## Appendix: The coincidence assumption in the critical cluster size

### Premises and the coincident result

A cluster ion delivers $n$ atoms to a solid at one instant, and each atom starts a collision cascade. The model rests on these premises:

- Cascade $i$ deposits an energy $E_1$ with the density $E_1\,g(\mathbf r-\mathbf a_i)$, where $\mathbf a_i$ is its centre and
$$g(\mathbf r)=\frac{e^{-r^2/2s^2}}{(2\pi)^{3/2}s^3}.$$
The width $s$ is the standard deviation along each axis.
- The densities add, the medium is unbounded, and no energy flows away before the criterion is applied.
- Material turns amorphous wherever the summed density $\varepsilon$ exceeds a critical value $e_c$.

If all centres coincide, $\varepsilon=nE_1g(\mathbf r)$. The condition $\varepsilon>e_c$ then holds inside a sphere of radius $R$, with
$$R^2=2s^2\Lambda,\qquad \Lambda=\ln\frac{n}{n_c},\qquad n_c=\frac{(2\pi)^{3/2}s^3e_c}{E_1}.$$
The amorphous pocket has the volume
$$V_0=\frac{4\pi s^3}{3}\,(2\Lambda)^{3/2}\qquad (n>n_c),$$
and there is no pocket for $n\le n_c$.

Coincidence enters at one step: the replacement of $\sum_i g(\mathbf r-\mathbf a_i)$ by $n\,g(\mathbf r)$. This appendix drops that step and keeps the other premises.

### First correction for a given set of centres

Measure positions from the centroid of the centres and write $\mathbf b_i=\mathbf a_i-\bar{\mathbf a}$. A shift of the whole pattern leaves the volume unchanged, and $\sum_i\mathbf b_i=0$ removes the linear term of the Taylor expansion. To second order in the offsets,
$$\varepsilon=nE_1g+\frac{E_1}{2}\sum_{jk}S_{jk}\,\partial_j\partial_k g,\qquad S_{jk}=\sum_i b_{i,j}b_{i,k}.$$

Define the mean square offset per axis by $q^2=\sum_i|\mathbf b_i|^2/(3n)$, so that $\operatorname{tr}S=3nq^2$. Averaged over a sphere about the centroid, $\partial_j\partial_kg$ becomes $\delta_{jk}\nabla^2g/3$. The mean change of density on the sphere of radius $R$ is therefore
$$\langle\delta\varepsilon\rangle=\frac{nE_1q^2}{2}\nabla^2g=\frac{nE_1q^2}{2}\,g(R)\left(\frac{R^2}{s^4}-\frac{3}{s^2}\right).$$

The contour $\varepsilon=e_c$ moves outward by $\delta\varepsilon/|\nabla\varepsilon|$, where $|\nabla\varepsilon|=nE_1g(R)R/s^2$ at leading order. Multiplication of the mean displacement by $4\pi R^2$ gives
$$\delta V=2\pi Rq^2\left(\frac{R^2}{s^2}-3\right),\qquad
\frac{\delta V}{V_0}=\frac{3q^2}{2s^2}\left(1-\frac{3}{2\Lambda}\right).$$
This holds for $q\to0$ at fixed $\Lambda>0$. The shape of the pattern drops out at this order, and $q^2$ remains.

A direct case confirms the factor. Let half of the centres lie at $z=+b$ and half at $z=-b$, so that $q^2=b^2/3$. With $\rho$ the distance from the $z$ axis, the contour is
$$\rho^2=R^2-b^2-z^2+2s^2\ln\cosh\frac{bz}{s^2}.$$
The logarithm contributes $b^2z^2/s^2$ at second order in $b$. The movement of the end points affects the volume at order $b^4$, because $\rho^2$ vanishes there. Hence
$$\delta V=2\pi b^2\int_0^R\left(\frac{z^2}{s^2}-1\right)dz=\frac{2\pi Rb^2}{3}\left(\frac{R^2}{s^2}-3\right),$$
which is the general formula with $q^2=b^2/3$.

The two terms in $\delta V/V_0$ have opposite signs. Spreading widens the profile, which contributes $+3q^2/2s^2$. It also lowers the peak, which contributes $-9q^2/(4s^2\Lambda)$. They cancel at $\Lambda=3/2$, or $n=e^{3/2}n_c$. Below this size the coincident formula overestimates the pocket at first order, and above it the formula underestimates the pocket.

### Random centres and the shifted threshold

Now let the centres be independent Gaussian variables with a common mean and variance $\sigma^2$ along each axis. Subtraction of the centroid leaves each offset Gaussian, with the variance per axis
$$\bar q^{\,2}=\sigma^2\left(1-\frac1n\right).$$
This is also the mean of $q^2$, so the mean first-order volume change follows when $\bar q^{\,2}$ replaces $q^2$.

The mean density in the centroid frame is the convolution of two Gaussians. It is a Gaussian of variance $s^2+\bar q^{\,2}$ per axis and total energy $nE_1$. The volume in which this mean density exceeds $e_c$ is
$$V_\sigma=\frac{4\pi}{3}\left(s^2+\bar q^{\,2}\right)^{3/2}\left[2\Lambda-3\ln\left(1+\frac{\bar q^{\,2}}{s^2}\right)\right]^{3/2}$$
when the bracket is positive, and zero otherwise. Its expansion to first order in $\bar q^{\,2}$ reproduces $\delta V/V_0$.

The threshold, defined by this mean density, is the size $n_*$ at which the bracket vanishes:
$$n_*=n_c\left[1+\frac{\sigma^2}{s^2}\left(1-\frac{1}{n_*}\right)\right]^{3/2}.$$
With $n$ treated as continuous and $n_c\ge1$, the first correction is
$$n_*\simeq n_c+\frac{3\sigma^2}{2s^2}\,(n_c-1).$$
The factor $n_c-1$ appears because a single cascade coincides with its own centroid.

### Size of the correction for B$_{18}$H$_x^+$ in silicon

The ion carries $n=$ 18 boron atoms at 500 eV each. The energy carried by hydrogen is left out. The other inputs are assumed parameters of a model solid that stands for silicon:

- a fraction 0.8 of each boron atom's energy enters its cascade, so $E_1=$ 400 eV;
- the cascade width is $s=$ 2 nm;
- the critical density is $e_c=$ 20 eV/nm³;
- the centres scatter with $\sigma=$ 0.6 nm along each axis.

These give $\Lambda=$ 1.05 and $\bar q^{\,2}/s^2=$ 0.0850. The table compares the coincident result, its first correction and the closed expressions for the mean density.

| Treatment | Critical size | Pocket volume for B$_{18}$ (nm³) |
|---|---:|---:|
| Coincident centres | 6.30 | 102 |
| With first correction | 7.02 | 96.4 |
| Mean density, closed form | 7.04 | 95.7 |

The first correction raises the critical size by 11.4% and reduces the pocket volume by 5.47%. The volume responds less because of the partial cancellation: widening adds 12.8%, while the lower peak removes 18.2%. The cancellation point $e^{3/2}n_c=$ 28.2 lies above the cluster size, so the net change is a reduction. The first-order and closed-form volumes differ by 0.73%.

The closed form also gives the smallest scatter at which the mean density exceeds $e_c$ nowhere. Setting its bracket to zero at fixed $n$ yields
$$\sigma_{\max}=s\sqrt{\frac{n}{n-1}\left[\left(\frac{n}{n_c}\right)^{2/3}-1\right]},$$
which is 2.07 nm here. The assumed scatter is smaller, so the mean density of the model cluster exceeds $e_c$ in a region around the centroid. For these parameters, dropping coincidence changes the critical size and the pocket volume but leaves the mean density above threshold in that region.

The coincident result, its first correction and the closed form for the mean density are compared in the figure, which shows the pocket volume against the scatter $\sigma$ for $n=$ 18, $E_1=$ 400 eV, $s=$ 2 nm and $e_c=$ 20 eV/nm³. At the assumed scatter the first correction lies close to the closed form, but it increasingly overestimates the volume as $\sigma$ grows. At $\sigma_{\max}$, where the closed form reaches zero, the first correction still gives a pocket of 35 nm³.

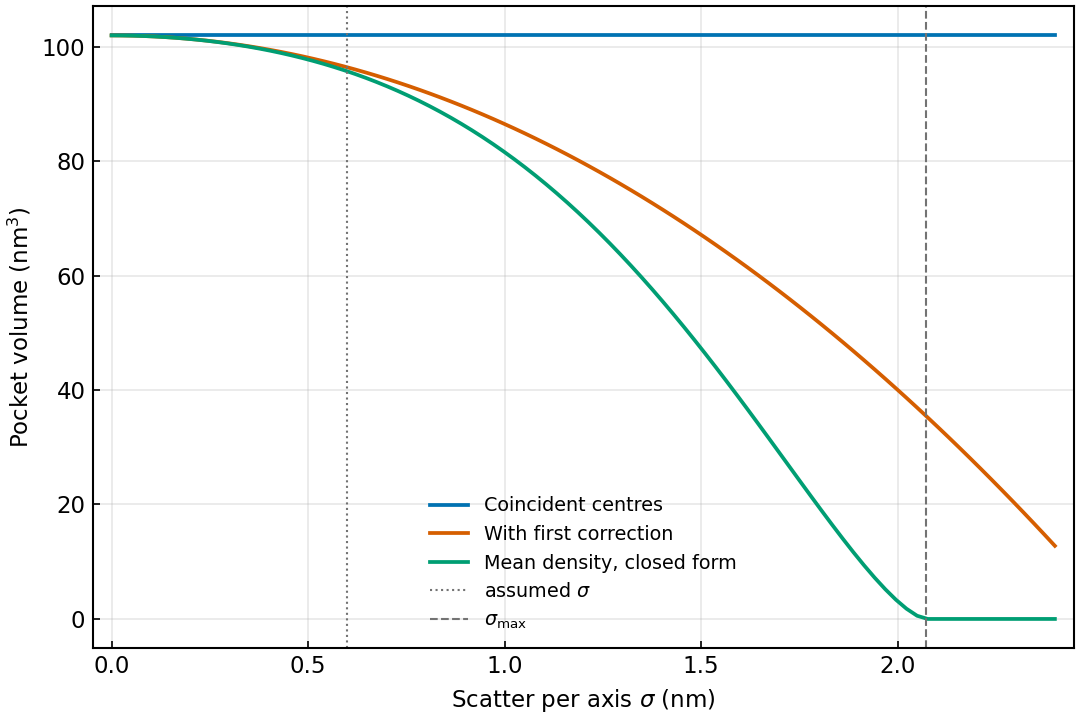

